# Segment delay and repeater loading at the delay optimum

A long resistive line is cut into $k$ equal segments, each driven by an identical repeater of size $h$. When $h$ and $k$ are chosen to minimise the total delay, and both may take any positive real value, two quantities contain no property of the wire:

$$t_s^*=2a\,r_0c_0(1+p)\left[1+\sqrt{\frac{a}{b(1+p)}}\right],\qquad Q^*=\sqrt{\frac{b(1+p)}{a}} .$$

Here $t_s^*$ is the delay of one segment, and $Q^*$ is the total repeater capacitance divided by the total wire capacitance. The delay coefficients are $a=$ 0.69 and $b=$ 0.38, so the prefactor $2a$ is 1.38. The wire's resistance, capacitance and length are absent from both formulas. A change of insulator, such as porous SiCOH in place of dense silicon dioxide, therefore leaves both values unchanged once the repeaters have been re-optimised.

## Model and conventions

**Repeater.** A unit inverter has output resistance $r_0$, input capacitance $c_0$ and parasitic output capacitance $pc_0$. An inverter of size $h$ has output resistance $r_0/h$, input capacitance $hc_0$ and output capacitance $phc_0$. The quantities $r_0$, $c_0$ and $p$ depend on neither $h$ nor the load.

**Wire.** The line has length $L$, resistance $r$ per length and capacitance $c$ per length, all uniform. Its totals are $R=rL$ and $C=cL$, and inductance is left out of the model. A segment has length $\ell=L/k$. Each segment ends in an input of capacitance $hc_0$, including the last one, which ends at the receiver.

**Delay.** Delay is measured between half-swing points. The segment delay is taken as a weighted sum of resistance–capacitance products:

$$t_s=a\,\frac{r_0}{h}\left[hc_0(1+p)+c\ell\right]+a\,r\ell\,hc_0+b\,rc\,\ell^2 .$$

The weight $a$ belongs to products with a lumped resistance or a lumped capacitance. The weight $b$ belongs to the product in which both are distributed.

The two weights come from two limiting circuits driven by an ideal step:

- A lumped resistor charging a lumped capacitor reaches half swing after $\ln 2$ time constants, and $a$ is this number rounded.
- A distributed line with an open far end reaches half swing there at $t=\theta RC$, where
$$\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2\pi^2\theta/4}=\frac12 .$$
The root is $\theta=$ 0.379, and $b$ is this number rounded.

**Repeater capacitance.** Each segment contributes the parasitic output capacitance of its driver and the input capacitance at its far end. The ratio is therefore

$$Q=\frac{k\,hc_0(1+p)}{C}.$$

## First derivation: stationary point of the total delay

Multiply $t_s$ by $k$ and insert $\ell=L/k$. The total delay is

$$T(h,k)=a\,r_0c_0(1+p)\,k+\frac{b\,RC}{k}+\frac{a\,r_0C}{h}+a\,Rc_0\,h .$$

The first two terms contain $k$ but not $h$, and the last two contain $h$ but not $k$. The two conditions for a stationary point are thus separate:

$$\frac{\partial T}{\partial k}=a\,r_0c_0(1+p)-\frac{b\,RC}{k^2}=0,\qquad
\frac{\partial T}{\partial h}=-\frac{a\,r_0C}{h^2}+a\,Rc_0=0 .$$

Their positive solutions are

$$k^*=\sqrt{\frac{b\,RC}{a\,r_0c_0(1+p)}},\qquad h^*=\sqrt{\frac{r_0C}{Rc_0}} .$$

The second derivatives are $2bRC/k^3$ and $2ar_0C/h^3$, both positive, and the mixed derivative is zero. $T$ is therefore strictly convex for $h,k>0$, and the stationary point is its unique global minimum.

Now divide the four terms of $T$ by $k^*$, one at a time.

1. The repeater driving repeater capacitance gives $a\,r_0c_0(1+p)$.
2. The wire charging itself gives $bRC/k^{*2}$. By the first stationarity condition this is again $a\,r_0c_0(1+p)$.
3. The repeater charging the wire gives $a\,r_0C/(h^*k^*)$. Inserting $h^*$ and $k^*$,
$$\frac{C}{h^*k^*}=C\sqrt{\frac{Rc_0}{r_0C}\cdot\frac{a\,r_0c_0(1+p)}{b\,RC}}=c_0\sqrt{\frac{a(1+p)}{b}} .$$
4. The wire charging the next input gives $a\,Rc_0h^*/k^*$. Here
$$\frac{Rh^*}{k^*}=R\sqrt{\frac{r_0C}{Rc_0}\cdot\frac{a\,r_0c_0(1+p)}{b\,RC}}=r_0\sqrt{\frac{a(1+p)}{b}} ,$$
so this term equals the third.

The sum is

$$t_s^*=2a\,r_0c_0\left[(1+p)+\sqrt{\frac{a(1+p)}{b}}\right].$$

Taking $1+p$ out of the bracket gives the stated segment delay. The loading follows from step 3:

$$Q^*=(1+p)\,\frac{h^*k^*c_0}{C}=\frac{1+p}{\sqrt{a(1+p)/b}}=\sqrt{\frac{b(1+p)}{a}} .$$

## Second derivation: scaling and real roots

This route starts from one segment and asks for the smallest delay per length, $t_s/\ell$. It uses neither the total length nor a derivative.

**Step 1: remove the wire.** Define dimensionless variables $\lambda$ and $\eta$ by

$$\ell=\lambda\sqrt{\frac{r_0c_0}{rc}},\qquad h=\eta\sqrt{\frac{r_0c}{rc_0}} .$$

Then $r_0c\ell/h=r_0c_0\,\lambda/\eta$, $r\ell hc_0=r_0c_0\,\lambda\eta$ and $rc\ell^2=r_0c_0\,\lambda^2$. The segment delay becomes

$$t_s=r_0c_0\left[a(1+p)+a\lambda\left(\eta+\frac1\eta\right)+b\lambda^2\right],$$

and the loading of one segment becomes

$$Q=\frac{hc_0(1+p)}{c\ell}=(1+p)\frac{\eta}{\lambda}.$$

Neither expression contains $r$ or $c$. The delay per length is $t_s/\ell=s\sqrt{r_0c_0rc}$ with

$$s=\frac{a(1+p)}{\lambda}+aE+b\lambda,\qquad E=\eta+\frac1\eta .$$

The factor $\sqrt{r_0c_0rc}$ is fixed for a given wire, so the task is to find the smallest attainable $s$.

**Step 2: attainable values of $E$.** A value $E$ is attainable if $\eta^2-E\eta+1=0$ has a positive real root. This requires $E>0$ and a discriminant $E^2-4\ge0$, hence $E\ge2$. At $E=2$ the double root is $\eta^*=1$.

**Step 3: attainable values of $s$.** For given $E$, multiply the expression for $s$ by $\lambda$:

$$b\lambda^2-(s-aE)\lambda+a(1+p)=0 .$$

A positive real root requires $s-aE>0$ and $(s-aE)^2\ge4ab(1+p)$. Together with $E\ge2$ this gives

$$s\ \ge\ 2a+2\sqrt{ab(1+p)} .$$

Equality needs $E=2$ and a double root in $\lambda$, which lies at

$$\lambda^*=\frac{s^*-2a}{2b}=\sqrt{\frac{a(1+p)}{b}} .$$

**Step 4: return to the segment.** The segment delay is $r_0c_0\,s^*\lambda^*$:

$$t_s^*=r_0c_0\left[2a\sqrt{\frac{a(1+p)}{b}}+2a(1+p)\right],$$

which is the result of the first derivation. The loading is $Q^*=(1+p)\eta^*/\lambda^*=\sqrt{b(1+p)/a}$, again in agreement.

## What each route assumes

Both routes use the repeater model, the uniform wire, the weighted delay sum, identical segments and continuous values of the variables. They differ in the rest.

| | First derivation | Second derivation |
|---|---|---|
| Quantity minimised | total delay $T$ | delay per length $t_s/\ell$ |
| Wire data used | totals $R$ and $C$ | $r$ and $c$, with no total length |
| Mathematical tool | differentiation | existence of real roots |
| Why the minimum is global | convexity in $h$ and $k$ | no smaller $s$ is attainable |
| Where the wire drops out | after inserting $h^*$ and $k^*$ | before the minimisation |

The scaling step also reaches beyond the weighted sum. Let the segment delay be any function of $r_0/h$, $hc_0$, $p$, $r\ell$ and $c\ell$ alone. The resistance ratio is $r\ell h/r_0=\lambda\eta$, the capacitance ratio is $c\ell/(hc_0)=\lambda/\eta$, and $r_0c_0$ sets the time scale. Dimensional analysis then gives $t_s=r_0c_0F(\lambda\eta,\lambda/\eta,p)$. If $F/\lambda$ has a unique minimum, its position depends on $F$ and $p$, so $t_s^*$ and $Q^*$ are again independent of the wire. Their values then follow from $F$ instead of from $a$ and $b$.

## Porous SiCOH in place of dense silicon dioxide

Consider a model line whose surroundings are filled with one insulator of relative permittivity $\kappa$. Its capacitance per length is $c=\kappa\varepsilon_0G$, where $G$ depends on geometry alone. Geometry and wire resistance stay fixed when the insulator is changed.

The line is 1 mm long. The assumed parameters are:

- permittivity 4 for the dense-oxide model and 2.4 for the porous-SiCOH model;
- geometry factor $G=$ 5 and wire resistance 10 Ω/µm;
- unit inverter with $r_0=$ 10000 Ω, $c_0=$ 0.1 fF and $p=$ 1;
- supply voltage $V=$ 0.7 V.

All results below belong to this model. Since $h^*$ and $k^*$ both scale as $\sqrt\kappa$, the segment length scales as $1/\sqrt\kappa$, and the total delay $T^*=k^*t_s^*$ scales as $\sqrt\kappa$.

| Quantity at the continuous optimum | Dense-oxide model | Porous-SiCOH model |
|---|---|---|
| Wire capacitance (fF/µm) | 0.177 | 0.106 |
| Repeater size $h^*$ | 42.1 | 32.6 |
| Number of segments $k^*$ | 22.1 | 17.1 |
| Segment length (µm) | 45.3 | 58.5 |
| Segment delay (ps) | 5.39 | 5.39 |
| Repeater over wire capacitance | 1.05 | 1.05 |
| Total delay (ps) | 119 | 92.2 |
| Supply energy per cycle (fJ) | 178 | 107 |

The delay gain comes from having fewer segments, each as slow as before. In this model $b(1+p)>a$, so the repeaters carry more capacitance than the wire.

The total delay of the dense-oxide model is compared with that of the porous-SiCOH model as $k$ varies continuously, for a line of 1 mm with $h$ held at each model's own $h^*$. The porous-SiCOH curve has its minimum at a smaller $k$ and a lower delay. Both minima lie on the straight line $k\,t_s^*$, whose slope is the common segment delay of 5.39 ps.

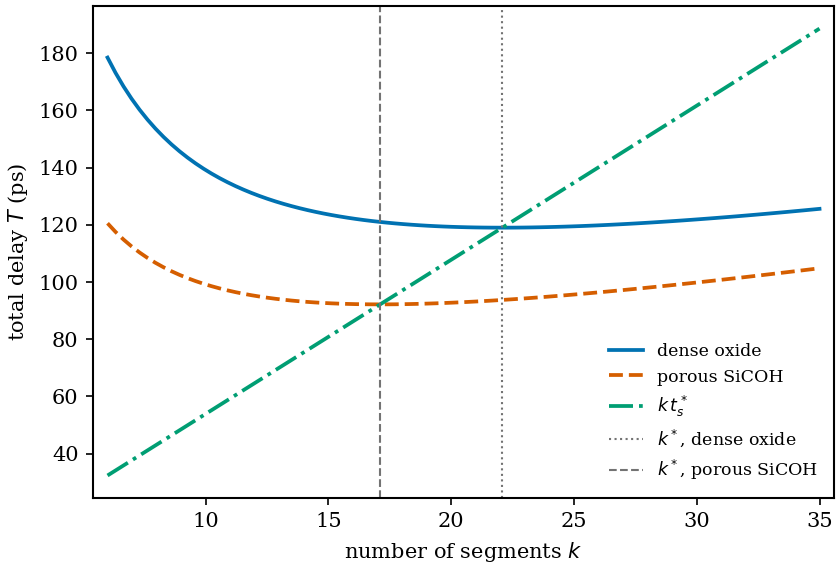

The energy row counts the charging of fixed capacitances through the full supply voltage. In one cycle, with one rising and one falling input edge, each segment node is charged once. The supply delivers charge $C(1+Q)V$ at voltage $V$, hence the energy $C(1+Q)V^2$. With $Q=Q^*$ in both cases, this energy scales as $\kappa$.

### If the repeaters are not resized

Keep the dense-oxide values of $h$ and $k$, and let $C$ change to $qC$, with $q$ the ratio of new to old permittivity. Terms 2 and 3 of the segment delay are multiplied by $q$, while terms 1 and 4 stay fixed. Since terms 1 and 2 were equal, and so were terms 3 and 4,

$$\frac{T_{\text{fixed}}}{T_{\text{old}}}=\frac{1+q}{2},\qquad \frac{T_{\text{re-optimised}}}{T_{\text{old}}}=\sqrt q .$$

The difference is $(1-\sqrt q)^2/2\ge0$. For the model, $q=$ 0.600, and the two ratios are 0.800 and 0.775.

The loading of the unchanged repeaters rises to $Q^*/q$, because the wire capacitance falls while theirs does not. The energy ratio is then $(q+Q^*)/(1+Q^*)=$ 0.805, against 0.600 after re-optimisation. In this model, resizing lowers both delay and energy.

## A whole number of segments

A built line has an integer number $n$ of segments. The optimal size $h^*$ does not contain $k$, so it stays the same. From the first derivation,

$$T(n+1)-T(n)=a\,r_0c_0(1+p)\left[1-\frac{k^{*2}}{n(n+1)}\right].$$

The best integer therefore satisfies $n(n-1)\le k^{*2}\le n(n+1)$. This gives 22 segments for the dense-oxide model and 17 for the porous-SiCOH model. The segment delay becomes

$$t_s(n)=a\,r_0c_0(1+p)\left[1+\frac{k^{*2}}{n^2}\right]+2a\,r_0c_0\sqrt{\frac{a(1+p)}{b}}\,\frac{k^*}{n} .$$

Its values are 5.410 ps and 5.423 ps, against 5.390 ps at the continuous optimum. The wire re-enters through $k^*/n$, so strict independence of the wire belongs to the continuous optimum, where this ratio is 1.